X-ray penetration depth in a tungsten film near the critical angle: five changes and their effects

1. The question

A beam of 10 keV X-rays strikes a tungsten film at a grazing angle of less than a degree. The penetration depth Λ is the depth at which the intensity has fallen to 1/e of its value just beneath the surface. In which direction does Λ move, and by how much, when

(1) the angle is raised slightly,
(2) the film is less dense,
(3) the absorption per atom is doubled,
(4) the photon energy is lowered,
(5) the film is warmed?

Each change is made separately, from the same starting point. We first derive Λ and the rules for its response. We then predict each effect by reasoning and check it by calculation, below, at and above the critical angle.

2. The penetration depth

The beam is a monochromatic plane wave arriving from vacuum, with photon energy E, wavelength λ = hc/E and wave number k = 2π/λ. Its electric field ψ is parallel to the surface, and intensity means |ψ|². The grazing angle θ is measured from the surface and enters the formulas in radians. The film is homogeneous and nonmagnetic, has a flat, sharp surface, and is treated as filling the half-space z > 0.

Fields vary in time as exp(−iωt). In this convention an absorbing film has the refractive index

n = 1 − δ + iβ, with δ > 0 and β > 0.

For independent atoms of number density N and forward scattering factor f₁ − if₂,

δ = rₑλ²Nf₁/(2π),  β = rₑλ²Nf₂/(2π),  (1)

where rₑ is the classical electron radius.

The wave-vector component along the surface, k cos θ, is the same on both sides of the boundary. The Helmholtz equation then leaves k√(n² − cos²θ) for the normal component in the film, where

n² − cos²θ = sin²θ − 2δ + 2iβ + (δ − iβ)².

We take θ, δ and β all much smaller than 1, replace sin θ by θ and drop the last term. The field then varies with depth as exp(ikwz), with

w = √(θ² − 2δ + 2iβ) = p + iq.  (2)

We choose the root with q > 0, so that the field decays into the film. The intensity falls as exp(−2kqz), and therefore

Λ = 1/(2kq) = λ/[4π Im √(θ² − 2δ + 2iβ)].  (3)

The absorbed power per volume is proportional to the intensity, so the fraction 1 − 1/e of all the absorbed power is deposited within the depth Λ.

To put (3) in real form, define the critical angle θc and two abbreviations:

θc = √(2δ),  u = θ² − θc²,  R = √(u² + 4β²).

Squaring (2) gives p² − q² = u and pq = β, and its modulus gives p² + q² = R. Hence

p² = (R + u)/2,  q² = (R − u)/2.  (4)

With the reduced distance from the critical angle, x = u/(2β), the depth becomes

Λ = Λc [√(1 + x²) + x]^(1/2),  Λc = λ/(4π√β).  (5)

The bracket increases with x, so Λ rises steadily with angle and passes through θc without a jump.

3. Three regimes

Below the critical angle, for x ≪ −1, expanding (4) gives q ≈ √(−u) [1 + 1/(8x²)]. The lower branch is thus

Λ ≈ λ/[4π√(θc² − θ²)],  (6)

with a first correction factor 1 − 1/(8x²). Absorption does not appear in (6): the field is an evanescent wave, and δ sets its decay. As θ goes to 0, x goes to −δ/β. For weak absorption, β ≪ δ, the depth then approaches

Λ₀ = λ/(4π√(2δ)) = 1/[4√(πrₑNf₁)],  (7)

with the correction factor 1 − β²/(8δ²).

At the critical angle, u = 0 and q = √β, so

Λ = Λc = λ/(4π√β) = 1/√(8πrₑNf₂).  (8)

Here absorption sets the depth, while δ sets the angle at which this depth is found.

Above the critical angle, for x ≫ 1, we use q = β/p and p ≈ √u [1 + 1/(8x²)]. The upper branch is

Λ ≈ √(θ² − θc²)/μ,  μ = 4πβ/λ,  (9)

with a first correction factor 1 + 1/(8x²). This is a wave that travels a path 1/μ along the refracted angle √(θ² − θc²), with μ the linear attenuation coefficient.

The transition between the branches occupies the range from x = −1 to x = 1, across which (5) grows by the factor 1 + √2. Near θc we have x ≈ θc(θ − θc)/β, so for weak absorption the transition has an angular half-width of β/θc.

4. Rules for the response

Define the sensitivity to a parameter y as S_y = ∂ ln Λ/∂ ln y. A small rise of y by one percent changes Λ by S_y percent. Differentiating (4) gives ∂ ln q/∂u = −1/(2R) and ∂ ln q/∂ ln β = (R + u)/(2R). Since Λ is proportional to 1/q at fixed λ,

S_θ = θ²/R,  S_δ = −δ/R,  S_β = −(1 + u/R)/2.  (10)

Because |u| < R, the signs hold at every nonzero angle. A steeper beam goes deeper, and a larger δ or β shortens the depth. S_β lies between −1 and 0.

By (1), the density multiplies δ and β alike, so S_N = S_δ + S_β. The photon energy enters through λ ∝ 1/E and, at fixed f₁ and f₂, through δ and β, both proportional to 1/E². Thus S_E = −1 − 2S_N. Using u + 2δ = θ², we find

S_N = −(1 + S_θ)/2,  S_E = S_θ.  (11)

One number, S_θ, therefore governs the response to angle, density and energy. Its inverse square, (1 − 2δ/θ²)² + 4β²/θ⁴, is a quadratic in 1/θ². The minimum of that quadratic puts the peak of S_θ at θ = θc√(1 + β²/δ²), with height √(1 + δ²/β²). For weak absorption the peak lies just above θc and is close to the value at θc itself, which is δ/β. The weaker the absorption, the sharper the response.

For a finite change by a factor g, substituting (1) into (3) gives two scaling laws, both at fixed f₁ and f₂:

Λ(θ, gN) = Λ(θ/√g, N)/√g,  (12)

Λ(θ, gE) = Λ(gθ, E).  (13)

These results give a method of prediction. If a change moves x by much less than 1, use the sensitivities. If it carries the film out of the transition, find the new x and use the branch on which it lands.

5. The starting point

We represent the tungsten film by a model with the assumed round values N = 6 × 10²² atoms per cm³, f₁ = 65 and f₂ = 4. All depths and responses below belong to this model and are not measured properties of tungsten. At 10 keV the formulas give

λ = 0.1240 nm
δ = 2.69 × 10⁻⁵, β = 1.65 × 10⁻⁶, δ/β = 16.25
θc = 0.420°
Λ₀ = 1.35 nm
Λc = 7.67 nm
1/μ = 5.96 μm

The half-width of the transition is 0.0129°. We follow three working points: A at θc/2, B at θc and C at 2θc. Unless a retuning is stated, the angles stay at these starting values when the film or the energy changes.

Point | θ (degrees) | x | Λ from (3) (nm)
A | 0.210 | −12.2 | 1.55
B | 0.420 | 0 | 7.67
C | 0.840 | 48.8 | 75.7

Point A lies on the lower branch, where (6) gives 1.55 nm. Point C lies on the upper branch, where (9) gives 75.7 nm. Using the unexpanded √(n² − cos²θ) in place of w changes the three depths by a relative amount of at most 2.3 × 10⁻⁵.

The sensitivities from (10) and (11) are:

Point | S_θ = S_E | S_δ | S_β | S_N
A | 0.332 | −0.664 | −0.00167 | −0.666
B | 16.25 | −8.125 | −0.500 | −8.625
C | 1.33 | −0.167 | −1.00 | −1.17

The values of S_θ can be anticipated without computing. Away from the transition R ≈ |u|, so S_θ ≈ θ²/|θ² − θc²|, which is 1/3 at A and 4/3 at C.

The half-space premise can be checked for a film of thickness d on a substrate. The substrate returns a wave with amplitude coefficient ρ = (w − w′)/(w + w′), where w′ is (2) evaluated for the substrate. Both w and w′ lie in the first quadrant of the complex plane, so |ρ| ≤ 1. At depth z the returning wave has made an extra round trip of 2(d − z), and its amplitude relative to the downward wave is at most exp[−(d − z)/Λ]. Take d = 500 nm. For the largest penetration depth in the five changes, 85.5 nm, this bound is 0.79 percent at z = Λ.

6. Change 1: the angle rises by 0.005°

Reasoning. S_θ is positive, so Λ grows at all three points. The step Δθ is smaller than the half-width of the transition, and at B it moves x to 0.39. We therefore try the sensitivities:

Δ ln Λ ≈ S_θ Δθ/θ = θ Δθ/R.

Away from the transition, θ/R is about 2/(3θc) at both A and C, so these two points should respond nearly equally. At B, θ/R equals δ/(βθc), which is larger by about 3δ/(2β), or 24.4. The predicted factors exp(θ Δθ/R) are 1.0079 at A, 1.213 at B and 1.0080 at C.

Calculation. Equation (3) at the new angles gives the factors 1.0081, 1.209 and 1.0079. The depth at B goes from 7.67 nm to 9.27 nm, while the depths at A and C change by less than one percent.

The result converts into an angular tolerance. By (5), Λ reaches the value mΛc when x = (m² − 1/m²)/2. To keep the depth at B from rising by more than 5 percent, x must stay below 0.0977. The angle may then exceed θc by no more than 0.0013°.

7. Change 2: the density falls by 10 percent

The film stays homogeneous, and N is multiplied by g = 0.9.

Reasoning. Both δ and β fall, and each fall lengthens the depth, so Λ grows at every angle. The critical angle drops by the factor √g to 0.399°. A beam that was at the critical angle is now above it.

Point A stays on the lower branch, with θc² replaced by gθc². Equation (6) predicts the factor

√[3/(4g − 1)] = 1.074.

Point C stays on the upper branch. It gains from both the smaller μ and the steeper refracted angle, and (9) predicts

(1/g)√[(4 − g)/3] = 1.129.

At B the new value of x is (1 − g)δ/(gβ) = 1.81, which is beyond the transition. Dividing the upper branch (9) by the old Λc predicts

(1/g)√[2(1 − g)δ/β] = 2.00.

Calculation. Equation (3) gives the factors 1.074 at A, 2.07 at B and 1.129 at C. The depth at B roughly doubles, to 15.9 nm. The branch estimate at B is slightly low, and its correction factor 1 + 1/(8x²) brings it to 2.08.

Extrapolating with the starting sensitivity, as g raised to the power S_N, would give 2.48 at B. This overshoots because the film leaves the peak of the sensitivity during the change: at the final density S_N is −4.87, against −8.62 at the start.

Now retune each angle by the factor √g, so that θ/θc keeps its starting value. By (12), all three depths then grow by the same factor 1/√g = 1.054. Most of the effect at B therefore comes from the shift of the critical angle relative to the beam.

8. Change 3: the absorption per atom doubles

Here f₂ doubles while N, f₁ and E stay fixed. Thus β doubles, and δ and θc do not move.

Reasoning. S_β is negative, so Λ shrinks at every angle, by an amount that depends on the regime. At C the depth is proportional to 1/β by (9), so it should halve. At B it is proportional to 1/√β by (8), so it should fall by the factor 1/√2.

At A the leading term (6) does not contain β, and the effect comes from the correction factor. With u = −3δ/2, that factor is 1 − (2/9)(β/δ)². Doubling β quadruples the small term, so the predicted relative loss is (2/3)(β/δ)², or 0.25 percent.

Calculation. Equation (3) gives a loss of 0.25 percent at A, and the factors 0.707 at B and 0.500 at C. The new depths are 1.55 nm, 5.42 nm and 37.9 nm.

The shape of the curve changes too. The half-width β/θc of the transition doubles. The ratio Λc/Λ₀ = √(2δ/β) drops from 5.70 to 4.03, and S_θ at the critical angle halves. The more strongly absorbing film is thus half as sensitive at B to a small error in angle.

9. Change 4: the photon energy falls to 9 keV

The energy is multiplied by g = 0.90. As a premise of this change, f₁ and f₂ keep their assumed values.

Reasoning. By (13), lowering the energy at fixed angle has the same effect on Λ as lowering the angle by the same factor at fixed energy. The depth therefore shrinks at all three points. In terms of the film, the critical angle rises to θc/g = 0.467°, and the beam at B is now below it.

We insert the equivalent angles gθc/2, gθc and 2gθc into the branches of the starting film. At B the new x is −(1 − g²)δ/β = −3.09, which is on the lower branch. The predicted factors are

at A, from (6): √[3/(4 − g²)] = 0.970,
at B, from (6) and (8): √[β/(2δ(1 − g²))] = 0.402,
at C, from (9): √[(4g² − 1)/3] = 0.864.

Calculation. Recomputing λ, δ and β at the new energy and using (3) gives 0.970, 0.397 and 0.864. The depth at B falls to 3.05 nm. The correction factor 1 − 1/(8x²) brings the estimate at B to 0.397.

If each angle is raised by the factor 1/g, the product θE is restored and by (13) the effect vanishes. Equations (7) and (8) show the same thing, since the wavelength has cancelled from their last forms. At fixed θ/θc and fixed density, the photon energy can affect the depth through f₁ and f₂ alone.

10. Change 5: the film warms by 100 K

We use the compiled linear expansion coefficient of tungsten, α = 4.5 ppm/K at 293 K (Kaye and Laby Online, NPL). The model film starts at that temperature and is taken to expand freely in all three directions, with α, f₁ and f₂ constant over the interval ΔT.

Reasoning. The density is multiplied by (1 + αΔT)⁻³, a loss of 0.135 percent. The sign is therefore that of change 2: Λ grows. This time x at B moves to just 0.022, so the sensitivities apply. With Δ ln N ≈ −3αΔT, equation (11) gives

Δ ln Λ ≈ (3/2)(1 + S_θ) αΔT.

The predicted increases are 0.090 percent at A, 1.16 percent at B and 0.16 percent at C.

Calculation. Equation (3) with the reduced density gives 0.090 percent, 1.17 percent and 0.16 percent. The critical angle falls by 2.8 × 10⁻⁴°. Retuning the angles to follow it leaves, by (12), an increase of 0.068 percent at all three points.

11. The answers side by side

The table lists the new depth divided by the starting depth, calculated from (3).

Change | A (θc/2) | B (θc) | C (2θc)
Angle up by 0.005° | 1.008 | 1.209 | 1.008
Density down by 10 percent | 1.074 | 2.074 | 1.129
f₂ doubled | 0.998 | 0.707 | 0.500
Energy down to 9 keV | 0.970 | 0.397 | 0.864
Warmer by 100 K | 1.001 | 1.012 | 1.002

The four changes that move the beam and the critical angle relative to each other have their largest relative effect at B, where S_θ equals δ/β. Doubling the absorption leaves the critical angle in place and has its largest effect at C, where the depth is proportional to the attenuation length.

The different responses at A, B and C follow from the shape of (3), plotted here against θ for the starting film at 10 keV and for changes 2, 3 and 4, each made separately. Lowering the density by 10 percent shifts the steep rise to smaller angles and lowering the energy to 9 keV shifts it to larger ones, so the curves lie far apart at B. Doubling f₂ leaves the rise in place and halves the depth on the upper branch, while the lower branch barely moves.

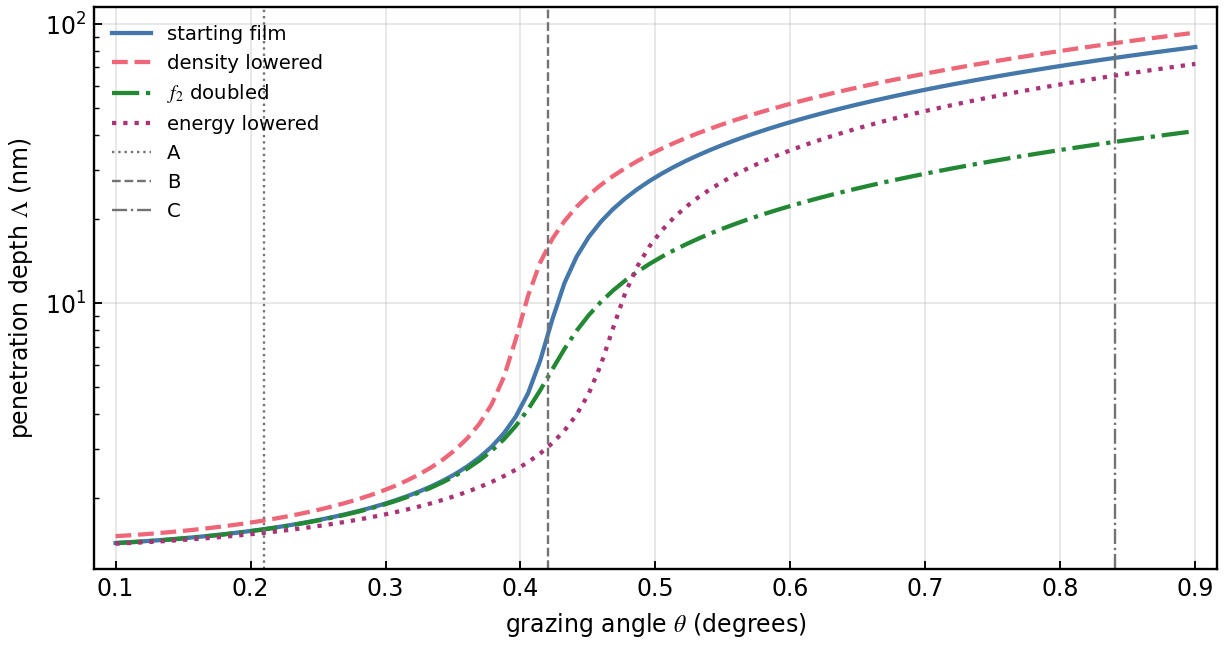

When several small changes occur together, their first-order effects add. By (1), (10) and (11),

Δ ln Λ ≈ S_θ (Δ ln θ + Δ ln E) − ½(1 + S_θ) Δ ln N + S_δ Δ ln f₁ + S_β Δ ln f₂.

In the model film, a small relative change of angle or energy at the critical angle is thus amplified 16 times in the depth. A small relative change of density is amplified 8.6 times, with the opposite sign, and this factor drops to 1/2 when the angle follows θc.